# Bimolecular rate constant of a mobile adsorbed layer

Two unlike adsorbates A and B move over a surface as a two-dimensional gas and react when their separation has shrunk to a value $d$. With areal densities $n_A$ and $n_B$, the number of reactions per area and time is

$$
r = k\,n_A n_B,\qquad
k = d\,\sqrt{\frac{2\pi k_B T}{\mu}}\;e^{-E/k_BT},\qquad
\mu=\frac{m_A m_B}{m_A+m_B}.
$$

Here $E$ is the barrier at separation $d$ and $\mu$ is the reduced mass. The constant $k$ has the dimension area per time. The derivation below counts crossings of the transition state. A second derivation, from collision theory, gives the same formula when the energy of motion along the line of centres has to reach $E$.

## Premises and conventions

1. **Mobile layer.** A and B move freely in the plane, with masses $m_A$ and $m_B$. The surface exerts no lateral force on them. Their lateral motion is classical.
2. **Dilute layer.** Reactions involve one A and one B. Widely separated particles are uncorrelated, so that the density of pairs is $n_A n_B$ there.
3. **Pair potential.** The energy of a pair depends on its separation $r$ through $V(r)$, with $V\to0$ at large $r$ and $V(d)=E$.
4. **Other motions.** Internal vibrations and motions normal to the surface are independent of the lateral motion. Their combined partition function is the same at $r=d$ as at large separation, so it cancels.
5. **Transition state.** The ring $r=d$ separates reactants from products. Each inward crossing counts as one reaction, and the states that cross inward have their equilibrium population at temperature $T$.

Partition functions of free motion are given per area and carry a factor $1/h$ for each pair of coordinate and momentum. The symbol $k$ without index is the rate constant, and $k_B$ is the Boltzmann constant.

## Step 1: the equilibrium density of pairs

The translational partition function of A per area is a Gaussian integral over two momentum components:

$$
q_A=\frac1{h^2}\int e^{-p_A^2/2m_Ak_BT}\,d^2p_A=\frac{2\pi m_A k_BT}{h^2}.
$$

The same integral with $m_B$ gives $q_B$.

The energy of a pair is

$$
H=\frac{p_A^2}{2m_A}+\frac{p_B^2}{2m_B}+V(r).
$$

At equilibrium the number of pairs in an element of phase space is proportional to $e^{-H/k_BT}$. The prefactor follows from premise 2:

$$
dN=\frac{n_An_B}{q_Aq_B}\,e^{-H/k_BT}\,
\frac{d^2r_A\,d^2r_B\,d^2p_A\,d^2p_B}{h^4}.
$$

Integration over both momenta produces the factor $q_Aq_B$ and leaves $n_An_B\,e^{-V(r)/k_BT}\,d^2r_A\,d^2r_B$. At large $r$ this is $n_An_B\,d^2r_A\,d^2r_B$, as required.

## Step 2: coordinates that contain the separation

Let $M=m_A+m_B$. The centre of mass and the relative position are

$$
\mathbf R=\frac{m_A\mathbf r_A+m_B\mathbf r_B}{M},\qquad
\mathbf r=\mathbf r_A-\mathbf r_B,
$$

and their momenta are

$$
\mathbf P=\mathbf p_A+\mathbf p_B,\qquad
\mathbf p=\frac{m_B\mathbf p_A-m_A\mathbf p_B}{M}.
$$

For each Cartesian component, the determinants of both linear maps have magnitude 1. The phase-space element therefore keeps its size. Inserting $\mathbf p_A=(m_A/M)\mathbf P+\mathbf p$ and $\mathbf p_B=(m_B/M)\mathbf P-\mathbf p$ into the kinetic energy cancels the cross terms:

$$
\frac{p_A^2}{2m_A}+\frac{p_B^2}{2m_B}=\frac{P^2}{2M}+\frac{p^2}{2\mu}.
$$

The relative motion is now written in polar coordinates $(r,\varphi)$, with radial momentum $p_r=\mu\dot r$ and angular momentum $L=\mu r^2\dot\varphi$. The Cartesian components are

$$
p_x=p_r\cos\varphi-\frac Lr\sin\varphi,\qquad
p_y=p_r\sin\varphi+\frac Lr\cos\varphi .
$$

At fixed position, $d^2p=(1/r)\,dp_r\,dL$. The position element is $d^2r=r\,dr\,d\varphi$. The factors $r$ and $1/r$ cancel, so that

$$
d^2r\,d^2p=dr\,d\varphi\,dp_r\,dL,\qquad
H=\frac{P^2}{2M}+\frac{p_r^2}{2\mu}+\frac{L^2}{2\mu r^2}+V(r).
$$

## Step 3: counting the inward crossings

A pair with $p_r<0$ approaches at speed $|p_r|/\mu$. During a short time $dt$ it crosses the ring if its separation lies between $d$ and $d+|p_r|\,dt/\mu$. The crossing rate thus follows from $dN$ when $dr$ is replaced by $|p_r|/\mu$ and $r$ is set to $d$ in $H$.

The integral over $\mathbf R$ gives the surface area. Division by this area and by $n_An_B$ leaves a product of three independent integrals:

$$
k=\frac{e^{-E/k_BT}}{q_Aq_B}\;q_M\;q_{\rm rot}\;J .
$$

**Translation of the pair.** The momentum $\mathbf P$ gives

$$
q_M=\frac1{h^2}\int e^{-P^2/2Mk_BT}\,d^2P=\frac{2\pi Mk_BT}{h^2}.
$$

**Rotation in the plane.** The pair has one rotation, about the surface normal, with moment of inertia $\mu d^2$:

$$
q_{\rm rot}=\frac1h\int_0^{2\pi}\!d\varphi\int_{-\infty}^{\infty}\!e^{-L^2/2\mu d^2k_BT}\,dL
=\frac{2\pi d}{h}\sqrt{2\pi\mu k_BT}.
$$

Since A and B are unlike, the full range of $\varphi$ counts distinct orientations, and no symmetry number enters.

**Motion through the ring.** With $p=|p_r|$,

$$
J=\frac1h\int_0^\infty\frac p\mu\,e^{-p^2/2\mu k_BT}\,dp=\frac{k_BT}{h}.
$$

The result is the transition-state expression

$$
k=\frac{k_BT}{h}\,\frac{q_M\,q_{\rm rot}}{q_Aq_B}\,e^{-E/k_BT}.
$$

## Step 4: the partition functions combine

The translational factors give

$$
\frac{q_M}{q_Aq_B}
=\frac{M}{m_Am_B}\,\frac{h^2}{2\pi k_BT}
=\frac{h^2}{2\pi\mu k_BT}.
$$

Multiplication by $k_BT/h$ leaves $h/(2\pi\mu)$. The rotational factor then removes the remaining $h$:

$$
k=\frac{h}{2\pi\mu}\,\frac{2\pi d}{h}\sqrt{2\pi\mu k_BT}\;e^{-E/k_BT}
=d\,\sqrt{\frac{2\pi k_BT}{\mu}}\;e^{-E/k_BT}.
$$

The cancellation of $h$ agrees with premise 1, since every lateral motion was treated classically.

The same result can be grouped as

$$
k=\underbrace{2\pi d}_{\text{length of ring}}\;
\underbrace{\sqrt{\frac{k_BT}{2\pi\mu}}}_{\text{one-way mean speed}}\;
\underbrace{e^{-E/k_BT}}_{\text{relative pair density}} .
$$

The middle factor is the average of the inward radial speed, with outward motion contributing zero.

## Step 5: the same constant from collision theory

In the collision model, A and B move without mutual force until their centres are a distance $d$ apart. At contact the pair meets a step of height $E$. It reacts if the kinetic energy of its motion along the line of centres is at least $E$.

Let $v$ be the relative speed before contact, $\varepsilon=\mu v^2/2$ the relative kinetic energy and $b$ the impact parameter. The latter is the signed distance of one centre from the straight path of the other. Contact requires $|b|\le d$. At contact the component of velocity along the line of centres is $v\sqrt{1-b^2/d^2}$, so the reaction condition reads

$$
\varepsilon\left(1-\frac{b^2}{d^2}\right)\ge E .
$$

For $\varepsilon\ge E$ the allowed impact parameters span the width

$$
w(\varepsilon)=2d\,\sqrt{1-\frac E\varepsilon},
$$

and for $\varepsilon<E$ the width is zero. In two dimensions this reactive width takes the place of a cross-section.

Seen from one A, the B particles of relative speed $v$ that react in unit time come from an area $v\,w$. The rate constant is the thermal average of $v\,w$. The relative momentum has the weight $e^{-p^2/2\mu k_BT}\,d^2p$, and $d^2p$ integrated over directions is $2\pi p\,dp=2\pi\mu\,d\varepsilon$. The normalised energy distribution is therefore $e^{-\varepsilon/k_BT}\,d\varepsilon/k_BT$, which gives

$$
k=\int_E^\infty\sqrt{\frac{2\varepsilon}{\mu}}\;2d\sqrt{1-\frac E\varepsilon}\;
e^{-\varepsilon/k_BT}\,\frac{d\varepsilon}{k_BT}
=2d\sqrt{\frac2\mu}\int_E^\infty\sqrt{\varepsilon-E}\;e^{-\varepsilon/k_BT}\,\frac{d\varepsilon}{k_BT}.
$$

With $\varepsilon=E+k_BT\,s$ the integral becomes

$$
\sqrt{k_BT}\,e^{-E/k_BT}\int_0^\infty\sqrt s\,e^{-s}\,ds
=\frac{\sqrt\pi}{2}\sqrt{k_BT}\,e^{-E/k_BT},
$$

and hence

$$
k=d\,\sqrt{\frac{2\pi k_BT}{\mu}}\;e^{-E/k_BT}.
$$

This is the constant of Step 4. For $E=0$ it reduces to $2d\,\bar v$, where $\bar v=\sqrt{\pi k_BT/2\mu}$ is the mean relative speed in two dimensions.

### The energy condition matters

Suppose instead that every contact with total relative energy $\varepsilon\ge E$ leads to reaction. The width is then $2d$ above the threshold. Let $x=E/k_BT$ and call the new constant $k_{\rm tot}$. Its ratio to $k$ is

$$
\frac{k_{\rm tot}}{k}=\frac{2}{\sqrt\pi}\int_x^\infty\sqrt y\,e^{-(y-x)}\,dy
=2\sqrt{\frac x\pi}+e^x\,\operatorname{erfc}\sqrt x .
$$

The closed form follows by partial integration. Shifting the variable to $s=y-x$ turns $\sqrt y$ into $\sqrt{s+x}$, which exceeds $\sqrt s$ for $x>0$. The ratio therefore exceeds 1 for every positive barrier. Agreement between the two theories rests on the line-of-centres condition, which excludes the energy of rotation about the common centre of mass.

The scaled barrier $x=E/k_BT$ is the only parameter on which $k_{\rm tot}/k$ depends, and the ratio is plotted against it together with its first term $2\sqrt{x/\pi}$. The full ratio starts at 1 for a vanishing barrier and rises steadily, while the first term starts at zero and approaches it from below.

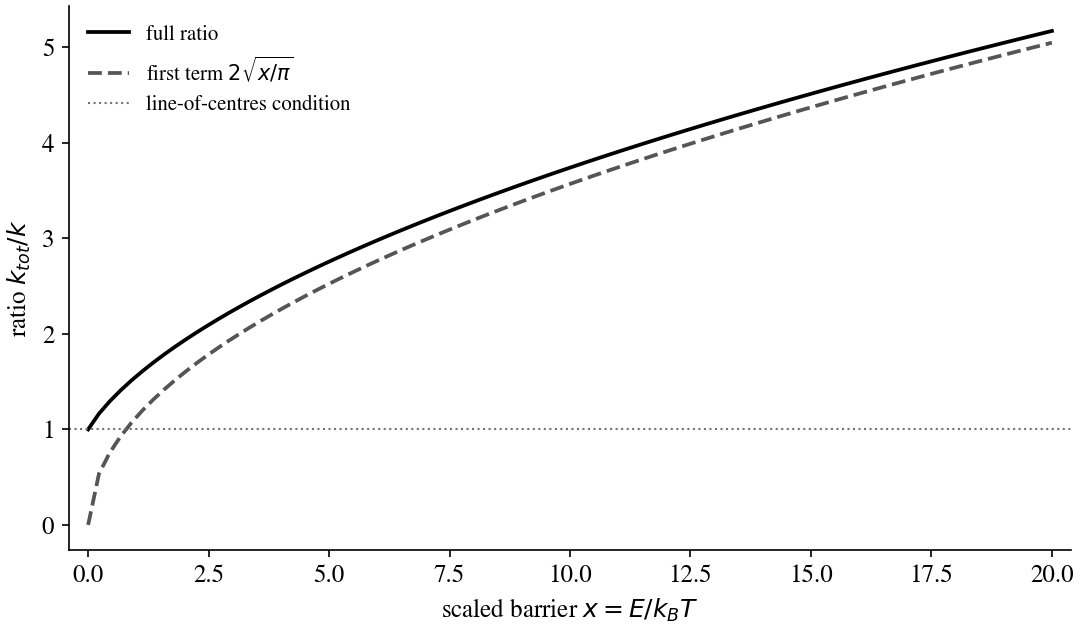

## Temperature dependence and use in rate equations

The Arrhenius activation energy is defined by $E_a=k_BT^2\,d\ln k/dT$. The logarithm of $k$ contains $\tfrac12\ln T-E/k_BT$, so for $d$ and $E$ independent of temperature

$$
E_a=E+\tfrac12k_BT .
$$

Writing $k=A\,e^{-E_a/k_BT}$ at the chosen temperature then gives

$$
A=d\,\sqrt{\frac{2\pi k_BT}{\mu}}\;e^{1/2}.
$$

A barrier read from the slope of an Arrhenius plot has to be reduced by $\tfrac12k_BT$ before it is inserted as $E$.

If each reaction removes one A and one B, and no other process changes the densities,

$$
\frac{dn_A}{dt}=\frac{dn_B}{dt}=-k\,n_An_B .
$$

For coverages defined by $\theta_i=n_i/N_s$, with $N_s$ reference sites per area, division by $N_s$ gives $d\theta_A/dt=-kN_s\,\theta_A\theta_B$. The constant for coverages is thus $kN_s$, with the dimension of an inverse time.

## Numerical illustration: CO and O on Pt(111)

The model treats CO and O on Pt(111) as a mobile layer at 600 K. The masses are 28.010 amu for CO and 15.999 amu for O. The transition-state separation is assumed to be $d=$ 0.2 nm and the barrier is assumed to be $E=$ 1.0 eV. The densities are set to 10¹³ cm⁻² for CO and 2 × 10¹³ cm⁻² for O.

The reduced mass is 10.18 amu, and $E/k_BT=$ 19.34. The steps of the derivation give:

| Quantity | Value |
|---|---|
| $q_{\rm CO}$ | 5510 nm⁻² |
| $q_{\rm O}$ | 3150 nm⁻² |
| $q_M$ | 8660 nm⁻² |
| $q_{\rm rot}$ | 56.3 |
| $k_BT/h$ | 1.25 × 10¹³ s⁻¹ |
| $d\sqrt{2\pi k_BT/\mu}$ | 0.00351 cm²/s |
| $e^{-E/k_BT}$ | 3.98 × 10⁻⁹ |

The classical rotational factor can be compared with the sum over the quantum levels $\hbar^2j^2/(2\mu d^2)$ of a planar rotor, where $j$ runs over all integers. The sum is 56.262 and the classical value is 56.262.

The rate constant of the model is

$$
k=d\,\sqrt{\frac{2\pi k_BT}{\mu}}\;e^{-E/k_BT}
$$

= **1.40 × 10⁻¹¹ cm²/s**.

At the stated densities, a CO molecule reacts at the initial rate $k\,n_{\rm O}=$ 280 s⁻¹. The layer forms 2.80 × 10¹⁵ product molecules per cm² and second. The Arrhenius activation energy is 1.026 eV. Replacing the line-of-centres condition by the condition on total relative energy would multiply $k$ by 5.09.

These values belong to the model with the assumed $d$ and $E$. At fixed temperature and barrier, $k$ is proportional to $d$. A change $\Delta E$ of the barrier multiplies it by $e^{-\Delta E/k_BT}$, which for an increase of 0.1 eV is a factor of 0.145.